# Margin comments: the direction a non-threaded filter never sees

**1. What is being estimated.** A threaded controller keeps one thickness offset for each tube–recipe pair. A non-threaded controller keeps one state vector $x$ that holds the tube offsets and the recipe offsets separately, and it predicts a pair by adding two entries. With two tubes and two recipes,

$$x=(a_1,a_2,b_1,b_2)^T .$$

A run of tube $i$ with recipe $l$ gives a film thickness. Subtract the target and the known effect of the chosen deposition time; what remains is the reading $y=a_i+b_l+e$, with $e$ the measurement noise. Add a constant $\delta$ to both tube offsets and subtract it from both recipe offsets: every reading is unchanged. The direction of this shift is $v=(1,1,-1,-1)^T$.

**2. The premises in general form.** For runs $j=1,2,\dots$ let

$$x_j=x_{j-1}+w_j,\qquad y_j=H_jx_j+e_j,\qquad H_jv=0,\quad v\neq0 .$$

- The steps $w_j$ are Gaussian with mean zero and covariance $Q$, which is positive definite.
- The start $x_0$ is Gaussian with mean $m_0$ and covariance $p_0Q$, where $p_0>0$.
- The noises $e_j$ are Gaussian with mean zero and positive definite covariances $R_j$.
- The start, all steps and all noises are mutually independent, and the schedule of the $H_j$ is fixed in advance.

The convention for counting is that the state drifts first and is measured afterwards, so $k$ runs contain $k$ drift steps. $Y_k$ denotes the readings $y_1,\dots,y_k$ stacked into one vector, and $P_k$ the covariance of $x_k$ given $Y_k$.

**3. Covariance between two runs.** The state at run $j$ is $x_0$ plus $j$ independent steps, so its covariance is $(p_0+j)Q$. For $j\le k$, the steps after run $j$ are independent of $x_j$. Hence

$$\operatorname{Cov}(x_k,x_j)=(p_0+j)\,Q,\qquad \operatorname{Cov}(x_k,y_j)=(p_0+j)\,QH_j^T .$$

The second formula follows from the first because $e_j$ is independent of the states.

**4. Why the combination carries $Q^{-1}$.** Define

$$z_k=v^TQ^{-1}x_k,\qquad g=v^TQ^{-1}v>0 .$$

Comment 3 gives

$$\operatorname{Cov}(z_k,y_j)=(p_0+j)\,v^TQ^{-1}QH_j^T=(p_0+j)(H_jv)^T=0 .$$

The factor $Q^{-1}$ cancels the $Q$ that the drift and the prior put between state and reading. The plainer combination $v^Tx_k$ lacks this cancellation: its covariance with $y_j$ is $(p_0+j)\,v^TQH_j^T$. If each tube offset drifts independently with variance $q_a$ per run and each recipe offset with $q_b$, this equals $(p_0+j)(q_a-q_b)$, which is nonzero when $q_a\ne q_b$.

**5. From zero covariance to "never informed".** The variables $z_k$ and $Y_k$ are jointly Gaussian, so zero covariance makes them independent. The distribution of $z_k$ given the data is therefore its distribution without data:

$$\operatorname{E}(z_k\mid Y_k)=v^TQ^{-1}m_0,$$

$$\boxed{\operatorname{Var}(z_k\mid Y_k)=v^TQ^{-1}(p_0+k)QQ^{-1}v=(p_0+k)\,g}$$

The estimate of $z$ stays at its prior value, while its variance grows by $g$ per run without bound.

**6. The same fact inside the full covariance matrix.** Let $C_k=\operatorname{Cov}(x_k,Y_k)$, whose blocks are $(p_0+j)QH_j^T$, and let $S_k=\operatorname{Cov}(Y_k)$. The blocks of $S_k$ are

$$(S_k)_{ij}=(p_0+\min(i,j))\,H_iQH_j^T+\delta_{ij}R_j .$$

The positive definite $R_j$ make $S_k$ invertible, and Gaussian conditioning gives

$$P_k=(p_0+k)Q-C_kS_k^{-1}C_k^T .$$

Block $j$ of $C_k^TQ^{-1}v$ is $(p_0+j)H_jv=0$, so the correction term drops out:

$$P_kQ^{-1}v=(p_0+k)\,v .$$

**7. What the running filter does at each run.** The filter forms $M=P_{k-1}+Q$, the gain $K=MH_k^T(H_kMH_k^T+R_k)^{-1}$ and the update $P_k=M-KH_kM$. By comment 6, or by $P_0=p_0Q$ at the first run,

$$MQ^{-1}v=(p_0+k-1)v+v=(p_0+k)v .$$

Since $M$ is symmetric, transposing this gives

$$v^TQ^{-1}K=(p_0+k)\,(H_kv)^T(H_kMH_k^T+R_k)^{-1}=0 .$$

Whatever the reading, the correction it causes has no component in $z$.

**8. How the growth enters the individual offsets.** Split the state as

$$x_k=\zeta_kv+\eta_k,\qquad \zeta_k=z_k/g .$$

The number $\zeta_k$ has the unit of thickness and measures the common shift of comment 1. Given the data, its variance is $(p_0+k)/g$, and comment 6 gives

$$\operatorname{Cov}(x_k,\zeta_k\mid Y_k)=P_kQ^{-1}v/g=(p_0+k)\,v/g .$$

Subtracting $v\operatorname{Var}(\zeta_k\mid Y_k)$ leaves $\operatorname{Cov}(\eta_k,\zeta_k\mid Y_k)=0$. The two parts of the covariance therefore add without cross terms:

$$P_k=\frac{p_0+k}{g}\,vv^T+N_k,\qquad N_k=\operatorname{Cov}(\eta_k\mid Y_k).$$

As a covariance, $N_k$ is positive semidefinite. For any fixed vector $c$,

$$c^TP_kc\;\ge\;\frac{p_0+k}{g}\,(c^Tv)^2 .$$

Every combination with $c^Tv\ne0$ thus has a variance that grows without bound. This includes each single tube offset and each single recipe offset. With $c=v/|v|$, the bound also shows that the largest eigenvalue of $P_k$ is at least $(p_0+k)\,v^Tv/g$.

**9. Why a pair sum can stay bounded.** For a pair sum $hx_k$, with $h$ the measurement row of that pair, $hv=0$ removes the growing term. A sufficient premise for the remainder $hN_kh^T$ to stay bounded is that the pair keeps returning within a fixed number of runs, each time with the same noise variance $R$. Suppose it was last measured $L$ runs ago. Using that old reading as the estimate gives the error

$$y_{k-L}-hx_k=e_{k-L}-h\sum_{j=k-L+1}^{k}w_j,$$

whose variance is $R+L\,hQh^T$. The conditional mean has the smallest mean square error among all functions of the data, so

$$hP_kh^T\le R+L\,hQh^T .$$

If the pair returns at least every $m$ runs, then $L\le m-1$ from its first visit onward, and $R+(m-1)\,hQh^T$ is a bound that does not depend on $k$. The common shift enters the errors of the two offsets with opposite signs, so its contribution cancels in the sum.

**10. A year of furnace updates.** Take a model furnace group with two tubes, two recipes and one measured run per week, hence 52 runs in the year. The pairs (tube, recipe) follow the cycle $(1,1),(2,1),(1,2),(2,2)$. All offsets drift independently each week. The assumed standard deviations are 0.2 nm per week for a tube offset, 0.1 nm per week for a recipe offset and 0.2 nm for the measurement noise. The assumed prior factor is $p_0=$ 4.

Here $g=2/q_a+2/q_b=$ 250 nm$^{-2}$. After the year,

$$\operatorname{Var}(z\mid Y)=(p_0+k)\,g$$

equals 14000 nm$^{-2}$. The common shift $\zeta=z/g$ then has standard deviation $\sqrt{(p_0+k)/g}=$ 0.473 nm. The other columns below follow from the matrix $P_k$ of comment 6; all entries are standard deviations in nm.

| Runs $k$ | Common shift $\zeta$ | Tube offset $a_1$ | Pair sum $a_1+b_1$ |
|---|---|---|---|
| 0 | 0.126 | 0.400 | 0.447 |
| 4 | 0.179 | 0.313 | 0.350 |
| 28 | 0.358 | 0.440 | 0.347 |
| 52 | 0.473 | 0.538 | 0.347 |

Between the last two rows the uncertainty of the tube offset rises, while that of the pair sum changes by less than a fraction 0.001. In these rows pair $(1,1)$ was last measured three runs earlier, so comment 9 with $L=3$ caps the standard deviation of its sum at 0.436 nm. The year of data keeps the thickness prediction for the pair within that cap, yet it leaves the division of the sum between tube and recipe less certain than at the start: the standard deviation of $\zeta$ has grown by the factor $\sqrt{(p_0+k)/p_0}=$ 3.74.

The uncertainty of the tube offset $a_1$ first falls and then climbs, staying above the rising curve of the common shift $\zeta$, while the uncertainty of the pair sum $a_1+b_1$ lies below its cap at all three later runs of the table. The plot shows these standard deviations against the number of runs $k$, with the drifts fixed at 0.2 nm per week for a tube offset and 0.1 nm per week for a recipe offset, the measurement noise at 0.2 nm and $p_0=$ 4.

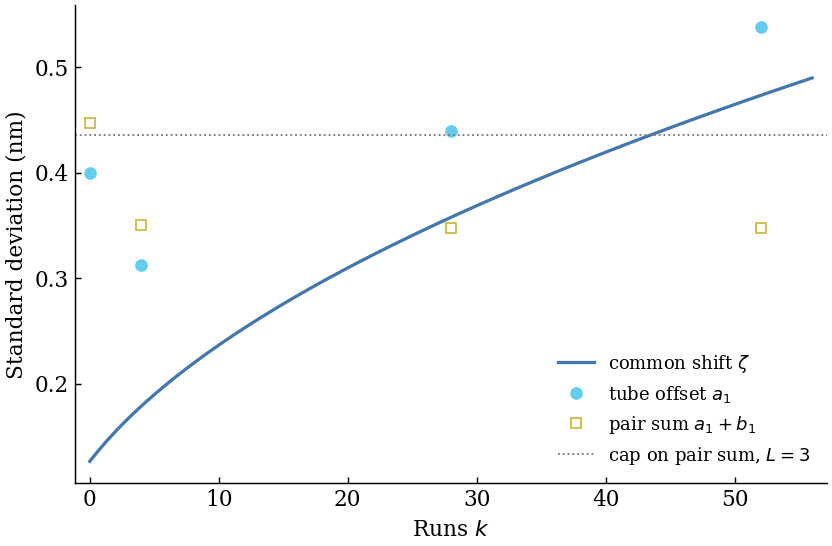

